# Exact cancellation of the solvent reorganisation energy

## Conventions and result

One solute (u) is held at a fixed point in a classical solvent (v) of fixed particle number, volume $V$ and temperature $T$. The solvent configuration is $x$, and $\beta=1/kT$. The potential energy is coupled linearly,
$$U_\lambda(x)=U_{vv}(x)+\lambda U_{uv}(x),\qquad 0\le\lambda\le1 ,$$
where $U_{vv}$ is the solvent–solvent energy and $U_{uv}$ the solute–solvent energy. Averages use the density $p_\lambda=e^{-\beta U_\lambda}/Z_\lambda$ with $Z_\lambda=\int e^{-\beta U_\lambda}dx$, and are written $\langle\cdot\rangle_\lambda$. The symbol $\Delta$ means the value at $\lambda=1$ minus the value at $\lambda=0$. Kinetic energies have the same average at both ends and drop out of every $\Delta$.

Premises: $U_{uv}$ and $U_{vv}$ do not depend on $T$; $U_{uv}$ is finite on the configuration domain, which is the same for all $\lambda$; the averages below exist, and differentiation may be taken under the integrals.

The excess chemical potential is the free energy of coupling, $\mu_{ex}=-kT\ln(Z_1/Z_0)$. Define the solvent reorganisation energy $\Delta E_{vv}=\langle U_{vv}\rangle_1-\langle U_{vv}\rangle_0$. Then

$$\Delta E=\langle U_{uv}\rangle_1+\Delta E_{vv},\qquad T\Delta S=T\Delta S_{uv}+\Delta E_{vv},$$
$$\boxed{\;\mu_{ex}=\Delta E-T\Delta S=\langle U_{uv}\rangle_1-T\Delta S_{uv}\;}$$
with
$$\Delta S_{uv}=-k\ln\left\langle e^{\beta(U_{uv}-\langle U_{uv}\rangle_1)}\right\rangle_1\le0,\qquad \Delta E_{vv}=-\beta\int_0^1\mathrm{cov}_\lambda(U_{uv},U_{vv})\,d\lambda .$$

Problems 1 to 4 prove these statements, Problem 5 carries them over to constant pressure, Problems 6 and 7 solve two models, and Problem 8 joins the models for a chloride ion in methanol.

## Problem 1. The free energy from the coupled end

Show that $\mu_{ex}$ follows from the distribution of $U_{uv}$ in the fully coupled system, and split off the mean.

**Solution.** The result is
$$\mu_{ex}=kT\ln\langle e^{\beta U_{uv}}\rangle_1=\langle U_{uv}\rangle_1-T\Delta S_{uv}.$$

*Proof.* In the coupled average the factor $e^{\beta U_{uv}}$ removes the solute from the Boltzmann weight:
$$\langle e^{\beta U_{uv}}\rangle_1=\frac1{Z_1}\int e^{\beta U_{uv}}e^{-\beta(U_{vv}+U_{uv})}dx=\frac{Z_0}{Z_1}=e^{\beta\mu_{ex}} .$$
The premise that $U_{uv}$ is finite enters here, because the integral must cover the whole domain of $Z_0$. The number $\langle U_{uv}\rangle_1$ does not depend on $x$, so
$$\langle e^{\beta U_{uv}}\rangle_1=e^{\beta\langle U_{uv}\rangle_1}\left\langle e^{\beta(U_{uv}-\langle U_{uv}\rangle_1)}\right\rangle_1 .$$
Taking $kT\ln$ of both sides gives the mean plus $kT\ln\langle e^{\beta(U_{uv}-\langle U_{uv}\rangle_1)}\rangle_1$. The second term is $-T\Delta S_{uv}$ by definition. ∎

## Problem 2. Sign and meaning of the interaction entropy

Show that $\Delta S_{uv}\le0$, and express it by the densities $p_0$ and $p_1$.

**Solution.** The result is
$$\Delta S_{uv}=-k\int p_1\ln\frac{p_1}{p_0}\,dx\le0 ,$$
with equality when $U_{uv}$ has the same value in all configurations, apart from a set of probability zero.

*Proof.* Let $X=\beta(U_{uv}-\langle U_{uv}\rangle_1)$, so that $\langle X\rangle_1=0$. Since $e^X\ge1+X$, with equality at $X=0$,
$$\langle e^X\rangle_1\ge1+\langle X\rangle_1=1 .$$
Its logarithm is not negative, and hence $\Delta S_{uv}\le0$. Equality requires $X=0$ with probability one.

For the second form, divide the densities:
$$\frac{p_1}{p_0}=\frac{Z_0}{Z_1}e^{-\beta U_{uv}}=e^{\beta(\mu_{ex}-U_{uv})} .$$
The coupled average of the logarithm is $\beta(\mu_{ex}-\langle U_{uv}\rangle_1)$, which by Problem 1 equals $-\Delta S_{uv}/k$. ∎

The interaction entropy thus measures how far the solute shifts the solvent distribution. It also gives the bound $\mu_{ex}\ge\langle U_{uv}\rangle_1$.

## Problem 3. Two fluctuation integrals

Write $\Delta E_{vv}$ and $T\Delta S_{uv}$ as integrals over the coupling parameter.

**Solution.** The results are
$$\Delta E_{vv}=-\beta\int_0^1\mathrm{cov}_\lambda(U_{uv},U_{vv})\,d\lambda,\qquad T\Delta S_{uv}=-\beta\int_0^1\lambda\,\mathrm{var}_\lambda(U_{uv})\,d\lambda .$$

*Proof.* Let $B(x)$ be independent of $\lambda$. Differentiating numerator and denominator of $\langle B\rangle_\lambda$ gives
$$\frac{d\langle B\rangle_\lambda}{d\lambda}=-\beta\langle BU_{uv}\rangle_\lambda+\beta\langle B\rangle_\lambda\langle U_{uv}\rangle_\lambda=-\beta\,\mathrm{cov}_\lambda(U_{uv},B).$$
With $B=U_{vv}$, integration from 0 to 1 yields the first formula.

For the second, differentiate $-kT\ln Z_\lambda$ with respect to $\lambda$. The derivative is $\langle U_{uv}\rangle_\lambda$, so $\mu_{ex}=\int_0^1\langle U_{uv}\rangle_\lambda d\lambda$. Integrate by parts and use $B=U_{uv}$:
$$\mu_{ex}=\langle U_{uv}\rangle_1-\int_0^1\lambda\frac{d\langle U_{uv}\rangle_\lambda}{d\lambda}d\lambda=\langle U_{uv}\rangle_1+\beta\int_0^1\lambda\,\mathrm{var}_\lambda(U_{uv})\,d\lambda .$$
Comparison with Problem 1 identifies the last term as $-T\Delta S_{uv}$. ∎

A variance cannot be negative, which confirms the sign found in Problem 2. A covariance can have either sign, so this formula does not fix the sign of $\Delta E_{vv}$.

## Problem 4. The cancellation

Find $\Delta E$ and $T\Delta S$ independently of each other, and show that both contain the same term $\Delta E_{vv}$.

**Solution.** The results are $\Delta E=\langle U_{uv}\rangle_1+\Delta E_{vv}$ and $T\Delta S=T\Delta S_{uv}+\Delta E_{vv}$.

*Proof for the energy.* The mean potential energy is $\langle U_{vv}+U_{uv}\rangle_1$ with the solute coupled and $\langle U_{vv}\rangle_0$ without it. The difference is the stated $\Delta E$. The Gibbs–Helmholtz relation gives the same value. Because the potentials do not depend on $T$, $-\partial\ln Z_\lambda/\partial\beta=\langle U_\lambda\rangle_\lambda$, and therefore
$$\left(\frac{\partial(\beta\mu_{ex})}{\partial\beta}\right)_V=\langle U_{vv}+U_{uv}\rangle_1-\langle U_{vv}\rangle_0=\Delta E .$$

*Proof for the entropy.* Up to a constant common to both ends, the configurational entropy is $S_\lambda=-k\int p_\lambda\ln p_\lambda\,dx$. From $\ln p_0=-\beta U_{vv}-\ln Z_0$ follows
$$\int(p_1-p_0)\ln p_0\,dx=-\beta\,\Delta E_{vv},$$
since the constant $\ln Z_0$ is multiplied by $\int(p_1-p_0)dx=0$. Hence
$$\Delta S=-k\int p_1\ln\frac{p_1}{p_0}dx-k\int(p_1-p_0)\ln p_0\,dx=\Delta S_{uv}+\frac{\Delta E_{vv}}{T}.$$
The first integral was evaluated in Problem 2. Subtracting $T\Delta S$ from $\Delta E$ removes $\Delta E_{vv}$ and leaves the boxed result. ∎

The cancellation concerns a term in a sum. The energy $U_{vv}$ still acts on $\mu_{ex}$ through the weights $p_\lambda$, which determine $\langle U_{uv}\rangle_1$ and $\Delta S_{uv}$. Problem 7 shows this dependence explicitly.

## Problem 5. Constant pressure

Carry the result over to a solvent at constant pressure $P$.

**Solution.** Replace $U_{vv}$ by $W=U_{vv}+PV$ and $\Delta E$ by $\Delta H$:
$$\Delta H=\langle U_{uv}\rangle_1+\Delta W,\qquad T\Delta S=T\Delta S_{uv}+\Delta W,\qquad \mu_{ex}=\langle U_{uv}\rangle_1-T\Delta S_{uv},$$
where $\Delta W=\langle W\rangle_1-\langle W\rangle_0$.

*Proof.* The volume now joins the configuration variables, and the weight is $e^{-\beta(U_{vv}+PV+\lambda U_{uv})}$. This is the earlier weight with $W$ in place of $U_{vv}$. At fixed $P$, $W$ is a function of the configuration variables and does not depend on $T$ or $\lambda$, so each step of Problems 1 to 4 applies. The free energy is now the Gibbs energy, and the average of $W+\lambda U_{uv}$ is the configurational enthalpy. ∎

The term that cancels therefore contains the work $P\Delta\langle V\rangle$ as well as the solvent–solvent energy. All averages are those of the constant-pressure ensemble. The following problems return to constant volume.

## Problem 6. A harmonic polarisation mode

Let a solvent polarisation coordinate $q$ have $U_{vv}=Kq^2/2$ and $U_{uv}=-fq$, with $K>0$ and $f$ independent of $T$. Find all terms.

**Solution.** With $\Lambda=\frac{1}{2}f^2/K$,
$$\langle U_{uv}\rangle_1=-2\Lambda,\quad \Delta E_{vv}=\Lambda,\quad T\Delta S_{uv}=-\Lambda,\quad \mu_{ex}=\Delta E=-\Lambda,\quad \Delta S=0 .$$

*Proof.* Completing the square gives
$$U_\lambda=\frac{K}{2}\left(q-\frac{\lambda f}{K}\right)^2-\lambda^2\Lambda .$$
The density is Gaussian with mean $\lambda f/K$ and variance $kT/K$. Hence $\langle U_{uv}\rangle_1=-f^2/K=-2\Lambda$. The variance of $q$ does not change with $\lambda$, so the mean of $Kq^2/2$ rises by $(K/2)(f/K)^2=\Lambda$.

The variance of $U_{uv}$ is $f^2kT/K=2\Lambda kT$ for every $\lambda$. Problem 3 gives
$$T\Delta S_{uv}=-\beta\,(2\Lambda kT)\int_0^1\lambda\,d\lambda=-\Lambda .$$
The remaining results follow by addition: $\mu_{ex}=-2\Lambda+\Lambda$, $\Delta E=-2\Lambda+\Lambda$ and $T\Delta S=-\Lambda+\Lambda$. ∎

Half of the interaction energy is spent on polarising the solvent. In the energy balance this cost appears as $\Delta E_{vv}$, and in the boxed formula the equal amount appears as $-T\Delta S_{uv}$. The total entropy is zero although the interaction entropy is not.

## Problem 7. A hydroxyl group with two partners

A hydroxyl group next to an anion has two states. In the ion state it points at the anion, with $U_{uv}=-a$ and $U_{vv}=0$. In the network state it bonds to another solvent molecule, with $U_{uv}=0$ and $U_{vv}=-b$. The network state has $g$ times the configuration volume of the ion state, and $a>0$. Find all terms.

**Solution.** Let $w=g\,e^{\beta b}$, and let $p(\lambda)$ be the probability of the ion state:
$$p(\lambda)=\frac{e^{\beta\lambda a}}{e^{\beta\lambda a}+w}.$$
Then
$$\langle U_{uv}\rangle_1=-a\,p(1),\qquad \Delta E_{vv}=b\,[p(1)-p(0)],\qquad \mu_{ex}=-kT\ln\frac{e^{\beta a}+w}{1+w},$$
$$T\Delta S_{uv}=-kT\ln\left[p(1)\,e^{-\beta a[1-p(1)]}+[1-p(1)]\,e^{\beta a\,p(1)}\right].$$

*Proof.* Up to a common factor, $Z_\lambda=e^{\beta\lambda a}+w$. This gives $p(\lambda)$ and $\mu_{ex}$. The mean solvent energy is $-b[1-p(\lambda)]$, and its change is the stated $\Delta E_{vv}$. In the interaction entropy, the deviation $U_{uv}-\langle U_{uv}\rangle_1$ is $-a[1-p(1)]$ in the ion state and $a\,p(1)$ in the network state.

The covariance formula confirms $\Delta E_{vv}$. The product $U_{uv}U_{vv}$ vanishes in both states, so
$$\mathrm{cov}_\lambda(U_{uv},U_{vv})=-ab\,p(1-p),\qquad \frac{dp}{d\lambda}=\beta a\,p(1-p).$$
Therefore $-\beta\int_0^1\mathrm{cov}_\lambda\,d\lambda=b\int_0^1(dp/d\lambda)\,d\lambda=b[p(1)-p(0)]$. ∎

Since $a>0$ gives $p(1)>p(0)$, the reorganisation energy has the sign of $b$.

At a given temperature $\mu_{ex}$, $\langle U_{uv}\rangle_1$ and $\Delta S_{uv}$ depend on the solvent through $w$ alone, whereas $\Delta E_{vv}$ contains $b$ separately. Two solvents with different $b$ but equal $g\,e^{\beta b}$ thus share $\mu_{ex}$ and differ in $\Delta E$ and $\Delta S$. If $b$ is raised at fixed $g$, then $w$ grows, and
$$\frac{\partial\mu_{ex}}{\partial w}=kT\left(\frac1{1+w}-\frac1{e^{\beta a}+w}\right)>0 .$$
A stronger solvent network then makes solvation less favourable.

## Problem 8. A chloride ion in methanol

Model Cl⁻ in methanol at 298 K and constant volume. A cavity for the ion is held open at both ends of the coupling, so the result covers the attraction between ion and solvent and excludes the work of opening the cavity. The solvent consists of independent parts:

- 6 hydroxyl groups as in Problem 7, an assumed number, each with an assumed ion bond $a=$ 300 meV;
- one polarisation mode as in Problem 6 for the remaining methanol, with an assumed $\Lambda=$ 1500 meV.

Model solvent A has an assumed network bond $b_A=$ 150 meV and an assumed volume ratio $g_A=$ 20. Model solvent B has an assumed $b_B=$ 200 meV, and its $g_B$ is chosen so that $w$ agrees with solvent A at this temperature. Find the energy, the entropy and the free energy for both.

**Solution.** The two model solvents have the same $\mu_{ex}=$ -1947.1 meV per ion, while their energies and entropies differ.

*Additivity.* The parts share no coordinates, and both $U_{vv}$ and $U_{uv}$ are sums over the parts. The Boltzmann weight is then a product, $\ln Z_\lambda$ is a sum, and $\mu_{ex}$ and all mean energies add. By $T\Delta S_{uv}=\langle U_{uv}\rangle_1-\mu_{ex}$ the interaction entropies add too. With $n$ hydroxyl groups,
$$\langle U_{uv}\rangle_1=-2\Lambda-n\,a\,p(1),\qquad \Delta E_{vv}=\Lambda+n\,b\,[p(1)-p(0)],$$
$$\mu_{ex}=-\Lambda-n\,kT\ln\frac{e^{\beta a}+w}{1+w}.$$

*Common quantities.* Equal $w$ requires
$$g_B=g_A\,e^{-\beta(b_B-b_A)},$$
which is 2.85. In both solvents the probability that a hydroxyl group points at the ion rises from $p(0)=$ 1.45 × 10⁻⁴ to $p(1)=$ 0.945.

*Energy balance.* All entries are in meV per ion.

| Quantity | Solvent A | Solvent B |
|---|---|---|
| $\langle U_{uv}\rangle_1$ | -4701.2 | -4701.2 |
| $T\Delta S_{uv}$ | -2754.0 | -2754.0 |
| $\Delta E_{vv}$ | 2350.4 | 2633.9 |
| $\Delta E$ | -2350.7 | -2067.2 |
| $T\Delta S$ | -403.6 | -120.1 |
| $\mu_{ex}=\Delta E-T\Delta S$ | -1947.1 | -1947.1 |

The stronger network of solvent B costs more energy to rearrange. The extra cost is
$$\Delta E_B-\Delta E_A=n\,(b_B-b_A)\,[p(1)-p(0)]=T\Delta S_B-T\Delta S_A ,$$
or 283.5 meV. It enters the energy and $T\Delta S$ equally and leaves $\mu_{ex}$ unchanged.

*Check by temperature.* The entropy also follows from $\Delta S=-(\partial\mu_{ex}/\partial T)_V$, taken with $a$, $b$, $g$ and $\Lambda$ fixed. This derivative reproduces the two values of $T\Delta S$ in the table. The free energies of A and B therefore coincide at 298 K but have different slopes in $T$. A value of $\mu_{ex}$ at one temperature does not determine $\Delta E_{vv}$; in this pair of models the temperature slope distinguishes the two reorganisation energies. ∎

The check by temperature is illustrated by plotting $\mu_{ex}$ against $T$ for both model solvents, with $n=$ 6, $a=$ 300 meV, $\Lambda=$ 1500 meV, $b_A=$ 150 meV, $g_A=$ 20, $b_B=$ 200 meV and $g_B=$ 2.85 held fixed. The curves cross at 298 K, where $w$ is the same in both solvents. Solvent A has the steeper rise, so its $\mu_{ex}$ lies below that of solvent B on the cold side of the crossing and above it on the warm side.

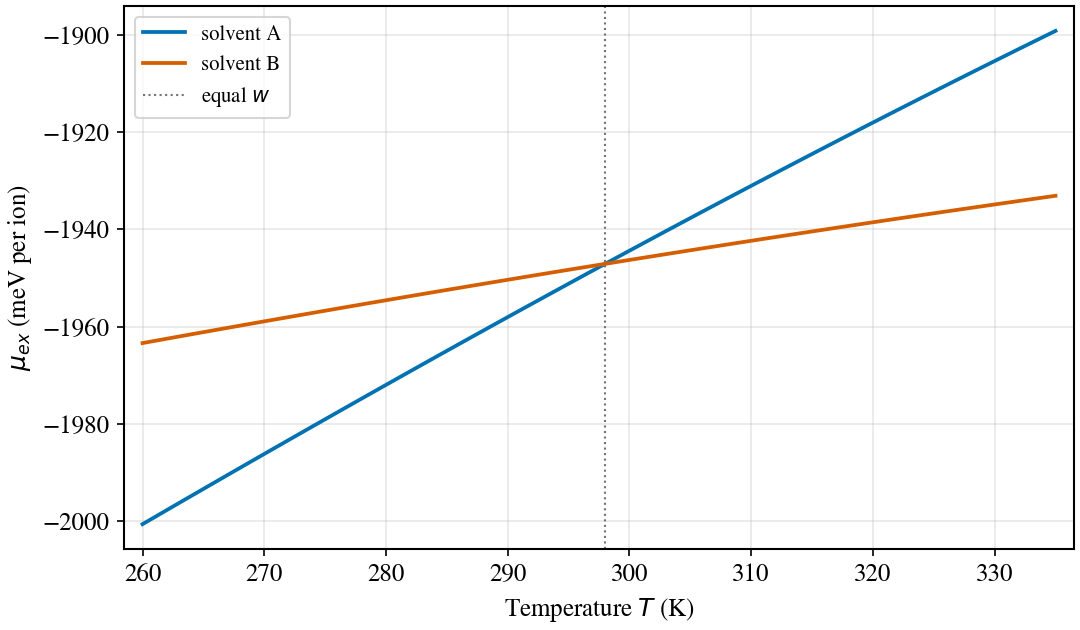

